\section*{Thermal runaway of a multi-block chip: comments on the constant conductance matrix}

\paragraph{On the statement.}
Block $i$ of a chip has temperature $T_i$, heat capacity $C_i>0$ and dissipated power $\Pi_i(T_i)$, which depends on the block's own temperature. The coolant is at the fixed temperature $T_c$. If $Q_i$ is the heat leaving block $i$ per unit time, then
\begin{equation}
C_i\frac{dT_i}{dt}=\Pi_i(T_i)-Q_i(T_1,\dots,T_n).
\label{balance}
\end{equation}
The criterion takes $Q=G(T-T_c\mathbf 1)$ with a constant, symmetric positive definite matrix $G$, where $\mathbf 1$ is the vector of ones. With $D=\mathrm{diag}(d\Pi_i/dT_i)$ and all slopes nonnegative, it says that an equilibrium is linearly stable exactly when the spectral radius $\rho(G^{-1}D)$ is below 1, whatever the heat capacities. Linearly stable means that every solution of the linearised equations tends to zero. The assumption examined here is that $G$ is constant.

\paragraph{On ``linearise about the equilibrium''.}
Let $y$ be the vector of small temperature deviations and $C=\mathrm{diag}(C_i)$. Equation \eqref{balance} gives
\begin{equation}
C\dot y=-(J-D)\,y,\qquad J_{ij}=\frac{\partial Q_i}{\partial T_j}.
\label{lin}
\end{equation}
A smooth temperature dependence of $C_i$ adds nothing at this order, because its derivative multiplies $dT_i/dt$, which vanishes at equilibrium. A temperature dependence of the conductances does add something: it multiplies temperature differences, which persist at equilibrium. The constant matrix enters here, through the replacement of $J$ by $G$.

\paragraph{On ``the heat capacities drop out''.}
With $J=G$ and $z=C^{1/2}y$, equation \eqref{lin} becomes
\begin{equation}
\dot z=-C^{-1/2}(G-D)C^{-1/2}z .
\end{equation}
The matrix on the right is symmetric, so its eigenvalues are real. They are all positive if and only if $G-D$ is positive definite, since $C^{-1/2}$ is invertible. Next write
\begin{equation}
G-D=G^{1/2}(1-S)G^{1/2},\qquad S=G^{-1/2}DG^{-1/2}.
\end{equation}
Hence $G-D$ is positive definite if and only if the largest eigenvalue of $S$ is below 1. Because $D$ has no negative entries, $S$ has no negative eigenvalues, and its largest eigenvalue is its spectral radius. Finally, $S$ is similar to $G^{-1}D$. At $\rho=1$ some deviation stays constant in time, so the inequality is strict.

\paragraph{On ``symmetric''.}
Without symmetry the heat capacities can decide. Take, in dimensionless form, $C\dot y=-Hy$ with
\begin{equation}
H=\begin{pmatrix}-1&3\\-1&2\end{pmatrix}.
\end{equation}
For $C=\mathrm{diag}(1,1)$ the eigenvalues of $C^{-1}H$ solve $\lambda^2-\lambda+1=0$ and have real part $1/2$, so deviations decay. For $C=\mathrm{diag}(1,4)$ they solve $\lambda^2+\lambda/2+1/4=0$ and have real part $-1/4$, so deviations grow. Once $J$ loses its symmetry, the independence from $C$ needs a new proof.

\paragraph{On ``conductance'', when the conductivity varies.}
Let all lateral links consist of one material with conductivity $k(T)=k(T_r)\,\kappa(T)$, where $T_r$ is a reference temperature and $\kappa>0$. Fourier's law, integrated along a link that carries a steady heat flow, gives
\begin{equation}
q_{ij}=s_{ij}\int_{T_j}^{T_i}\kappa(\theta)\,d\theta ,
\label{link}
\end{equation}
where $q_{ij}$ runs from $i$ to $j$ and $s_{ij}=s_{ji}$ is the link's conductance at a uniform temperature $T_r$. The bond of block $i$ to the coolant keeps a constant conductance $b_i>0$. Then $Q_i=b_i(T_i-T_c)+\sum_j q_{ij}$, and differentiation gives
\begin{equation}
J=LK+B .
\label{tangent}
\end{equation}
Here $K=\mathrm{diag}(\kappa(T_i))$, $B=\mathrm{diag}(b_i)$, $L_{ij}=-s_{ij}$ for $i\neq j$, and $L_{ii}=\sum_j s_{ij}$. The entries $J_{ij}=-s_{ij}\kappa(T_j)$ and $J_{ji}=-s_{ij}\kappa(T_i)$ differ when $\kappa(T_i)\ne\kappa(T_j)$: symmetry is lost.

\paragraph{On what survives.}
The change of variable $u=Ky$ turns \eqref{lin} into
\begin{equation}
CK^{-1}\dot u=-\left[L+(B-D)K^{-1}\right]u .
\end{equation}
The bracket is symmetric, and $CK^{-1}$ is diagonal with positive entries. The earlier proof therefore applies with $G$ replaced by $L+BK^{-1}$, $D$ by $DK^{-1}$ and $C$ by $CK^{-1}$. Since $J=(L+BK^{-1})K$, the matrix $(L+BK^{-1})^{-1}DK^{-1}$ equals $K(J^{-1}D)K^{-1}$ and has the eigenvalues of $J^{-1}D$. The equilibrium is linearly stable if and only if
\begin{equation}
\rho(J^{-1}D)<1 ,
\label{full}
\end{equation}
again for all positive heat capacities. What changes is the number compared with 1.

\paragraph{On which constant matrix is being corrected.}
Take $\kappa(T)=1-\beta(T-T_r)$ with $\beta>0$, positive over the temperatures used. Equation \eqref{link} becomes $q_{ij}=g_{ij}(T_i-T_j)$ with the secant conductance
\begin{equation}
g_{ij}=s_{ij}\left[1-\beta\left(\frac{T_i+T_j}{2}-T_r\right)\right].
\end{equation}
Let $G$ be built from these $g_{ij}$ at the equilibrium and from the $b_i$, and then held constant: $G_{ii}=b_i+\sum_j g_{ij}$ and $G_{ij}=-g_{ij}$. This $G$ reproduces every heat flow of the equilibrium, so the two criteria are compared at the same temperatures and powers. They differ in the response to a deviation:
\begin{equation}
J=G+N,\qquad N_{ij}=-\frac{\beta}{2}s_{ij}(T_i-T_j)\ (i\ne j),\qquad N_{ii}=-\frac{\beta}{2}\sum_j s_{ij}(T_i-T_j).
\end{equation}
The off-diagonal part of $N$ is antisymmetric.

\paragraph{On the first correction.}
Let the links connect all blocks and let every slope in $D$ be positive. Then $G$ is positive definite with nonpositive off-diagonal entries and a connected pattern, so $G^{-1}$ and $G^{-1}D$ have positive entries. By Perron's theorem the largest eigenvalue $\rho$ of $G^{-1}D$ is simple. Its eigenvector $x$ satisfies $Dx=\rho Gx$. Replace $G$ by $G+\varepsilon N$ and differentiate at $\varepsilon=0$, with primes for derivatives:
\begin{equation}
Dx'=\rho' Gx+\rho Nx+\rho Gx' .
\end{equation}
Multiply from the left by $x^{\mathsf T}$. By the symmetry of $D$ and $G$, $x^{\mathsf T}Dx'=\rho\,x^{\mathsf T}Gx'$, and these terms cancel. The antisymmetric part of $N$ contributes nothing to $x^{\mathsf T}Nx$. Collecting the diagonal part link by link and setting $\varepsilon=1$ gives the first-order shift
\begin{equation}
\delta\rho=\rho\,\frac{\beta}{2}\,
\frac{\sum_{i<j}s_{ij}(T_i-T_j)(x_i^2-x_j^2)}{x^{\mathsf T}Gx}.
\label{shift}
\end{equation}

\paragraph{On its sign.}
A link raises $\rho$ when its hotter end also has the larger amplitude $|x_i|$. The reason is visible in \eqref{link}: warming the hot end $i$ raises the flow at the rate $s_{ij}\kappa(T_i)$, which is below $g_{ij}$ because $\kappa$ falls with temperature. The constant matrix then credits the hot block with more relief than it gets.

\paragraph{On the size, for a large accelerator with one poorly bonded corner.}
Consider a model die of three blocks in a chain: a square corner tile (1), the L-shaped strip around it (2), and the rest of the die (3). Their areas are 1, 3 and 46 tiles. The coolant is at 310 K, and the prescribed equilibrium temperatures are $T_1=$ 390 K, $T_2=$ 356 K and $T_3=$ 350 K. The reference temperature is $T_r=$ 350 K. The model assumes the following parameters:
\begin{itemize}
\item bond conductance of a well-bonded tile: 0.4 W/K, scaled with area for blocks 2 and 3;
\item bond conductance of the corner: $b_1=$ 0.05 W/K;
\item lateral links: $s_{12}=$ 0.2 W/K and $s_{23}=$ 0.4 W/K;
\item conductivity coefficient: $\beta=$ 0.004 K$^{-1}$;
\item leakage power of $a_i\ell\,e^{\alpha(T_i-T_r)}$, with $a_i$ the area in tiles, $\ell=$ 2.5 W and $\alpha=$ 0.025 K$^{-1}$.
\end{itemize}
The remaining power of each block is independent of temperature and follows from the heat balance: 3.38 W, 42.7 W and 619 W for blocks 1 to 3. All three are positive, so the prescribed temperatures are an admissible equilibrium. The slopes are
\begin{equation}
D_{ii}=\alpha a_i\ell\,e^{\alpha(T_i-T_r)},
\end{equation}
which gives 0.170 W/K in the corner.

The constant matrix yields $\rho=$ 0.811. With $x_1=1$, the first and third rows of $Dx=\rho Gx$ give
\begin{equation}
x_2=\frac{b_1+g_{12}-D_{11}/\rho}{g_{12}},\qquad
x_3=\frac{g_{23}\,x_2}{b_3+g_{23}-D_{33}/\rho},
\end{equation}
that is, $x_2=$ 0.121 and $x_3=$ 0.00314. Temperature and amplitude both fall along the chain, so both links raise $\rho$. Equation \eqref{shift} gives $\delta\rho=$ 0.0511, of which the link between corner and strip supplies 99.5 \%.

\paragraph{On how far the first order carries.}
The full criterion \eqref{full} gives 0.865 for the same die, a shift of 0.0541. The first-order formula accounts for 94.6 \% of it. The model die remains stable, but its distance $1-\rho$ from runaway shrinks from 0.189 to 0.135, a loss of 28.6 \%.

How well does the first-order correction hold when the conductivity falls more steeply with temperature? The plot shows the spectral radius against $\beta$ from the constant matrix $G$, from $\rho+\delta\rho$ and from the full criterion, with the equilibrium temperatures, $b_i$, $s_{ij}$ and the leakage parameters held at the values above, while $G$ and the temperature-independent powers follow from the heat balance at each $\beta$. The first-order curve falls increasingly short of the full one, and at the right edge the full criterion gives runaway where the constant matrix still predicts stability.

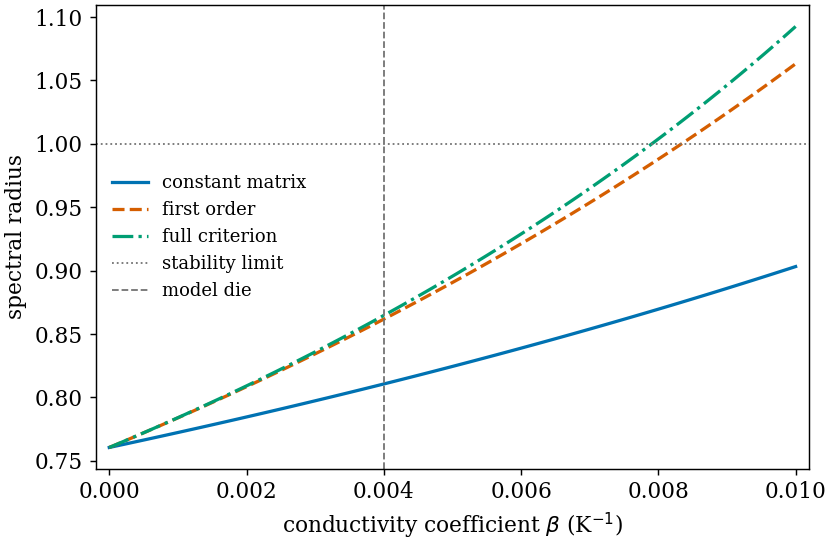

The same result can be read as a tolerance on leakage. Hold the equilibrium temperatures and heat flows fixed and multiply all leakage slopes by a common factor $m$. The spectral radius is then multiplied by $m$, and runaway begins at $m=1/\rho$. The constant matrix places this limit at $m=$ 1.23; the temperature-dependent conductivity places it at $m=$ 1.16. Neither limit depends on the heat capacities.